The capacitance of a Schottky diode measures how far its depletion layer reaches. Its reverse current responds to the field at the metal, because the image force lowers the barrier there. The figure shows both for a model of metal contacts on a uniformly doped n-type semiconductor at 450 K, with full ionisation. $C_s$ is the capacitance per area, $N_d$ the donor density, $\Delta\phi$ the barrier lowering in volts, and $F$ the factor by which it multiplies a thermionic current. The thermal voltage is $V_t = 38.8$ mV.

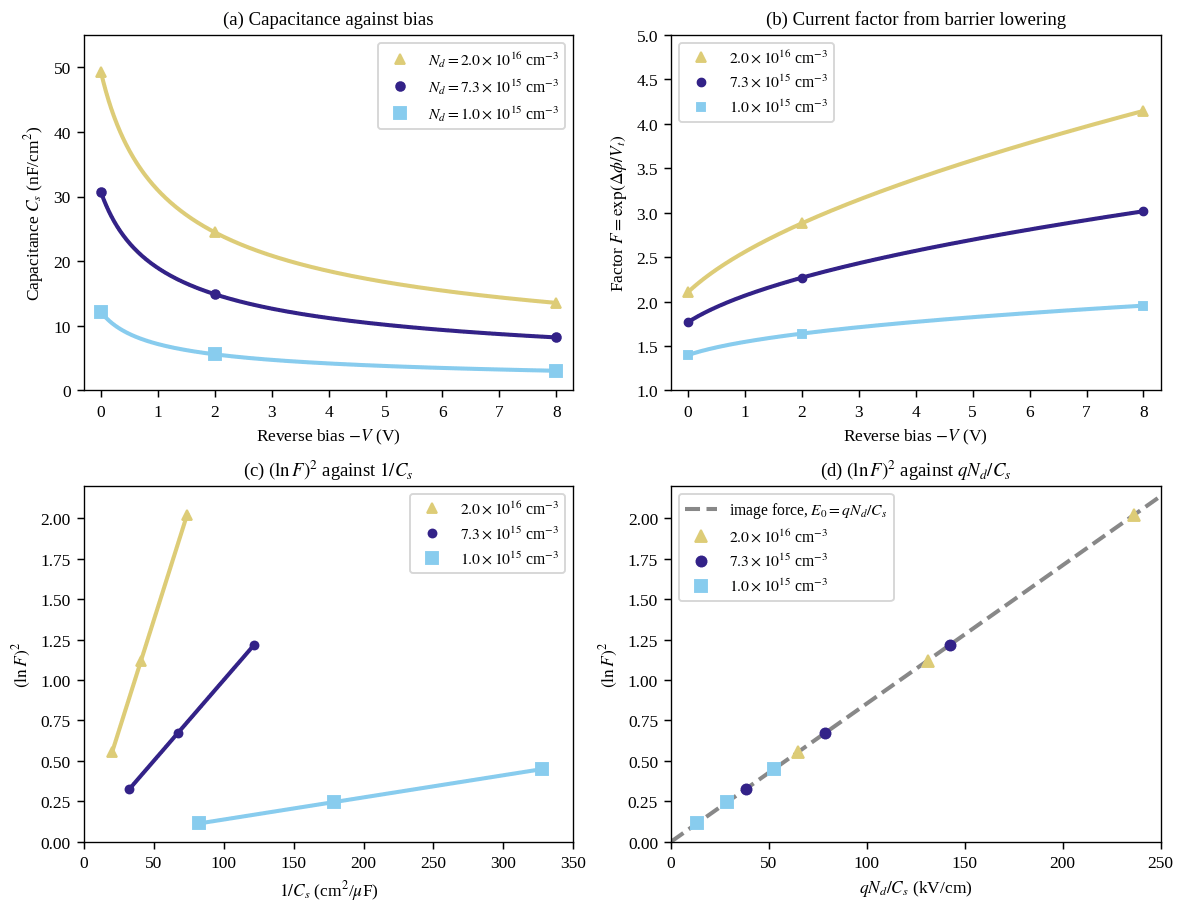

**Exercise**

Take the dark blue diode and treat its doping as unknown.

1. Using only panels (a) and (c), find both $N_d$ and the relative permittivity of the semiconductor.
2. In the laboratory the current is $J = J_0F$, with $J_0$ constant but unknown. Which straight-line plot can replace panel (c)? Test it on panel (b).

**Solution**

**1.** For uniform doping, $1/C_s^2$ is linear in reverse bias, with slope $2/(q\varepsilon_s N_d)$, where $q$ is the elementary charge and $\varepsilon_s$ the permittivity. The dark blue end points in (a) lie at about 31 and 8.2 nF/cm², 8 V apart:

$$\varepsilon_s N_d=\frac{2\times 8\ \text{V}}{q\,\Delta(1/C_s^2)}=\frac{16}{(1.602\times10^{-19})(1.383\times10^{16})}\approx7.22\times10^{3}\ \text{F/cm}^4$$

The depleted charge $qN_dw$, with width $w=\varepsilon_s/C_s$, sets the surface field $E_0=qN_d/C_s$. With $\Delta\phi=\sqrt{qE_0/4\pi\varepsilon_s}$,

$$(\ln F)^2=\frac{s}{C_s},\qquad s=\frac{q^2N_d}{4\pi\varepsilon_sV_t^2}.$$

In (c), the dark blue line runs from about (33, 0.33) to (122, 1.22), so $s\approx0.89/89=0.010$ µF/cm² $=1.0\times10^{-8}$ F/cm². Hence

$$\frac{N_d}{\varepsilon_s}=\frac{4\pi V_t^2s}{q^2}\approx7.37\times10^{27}\ \text{F}^{-1}\text{cm}^{-2}.$$

Capacitance against bias gives the *product* of doping and permittivity; current against capacitance gives their *ratio*. Multiplying and dividing the two results separates them:

$$N_d\approx\sqrt{(7.22\times10^{3})(7.37\times10^{27})}\approx7.3\times10^{15}\ \text{cm}^{-3}$$

$$\varepsilon_s\approx\sqrt{\frac{7.22\times10^{3}}{7.37\times10^{27}}}\approx9.9\times10^{-13}\ \text{F/cm}$$

The relative permittivity is therefore about 11. The doping agrees with the legend, and the model's material values are close to those of gallium phosphide.

**2.** Taking the root before adding the unknown constant gives

$$\ln J=\ln J_0+\sqrt{s}\,C_s^{-1/2}.$$

Plot $\ln J$ against $C_s^{-1/2}$: $J_0$ enters only the intercept, and the squared slope is $s$. Between 0 and 8 V, the current should grow by

$$\exp\!\left[\sqrt{0.010}\,(\sqrt{122}-\sqrt{33})\right]\approx1.7.$$

Divide the heights of the last and first dark blue points in (b) to check it.

The separation in part 1 relies on the model using one permittivity for both effects. If the image force in a real diode responds with a different value, the doping must be known independently; the two slopes then give the two permittivities.

The calculation behind this needed 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
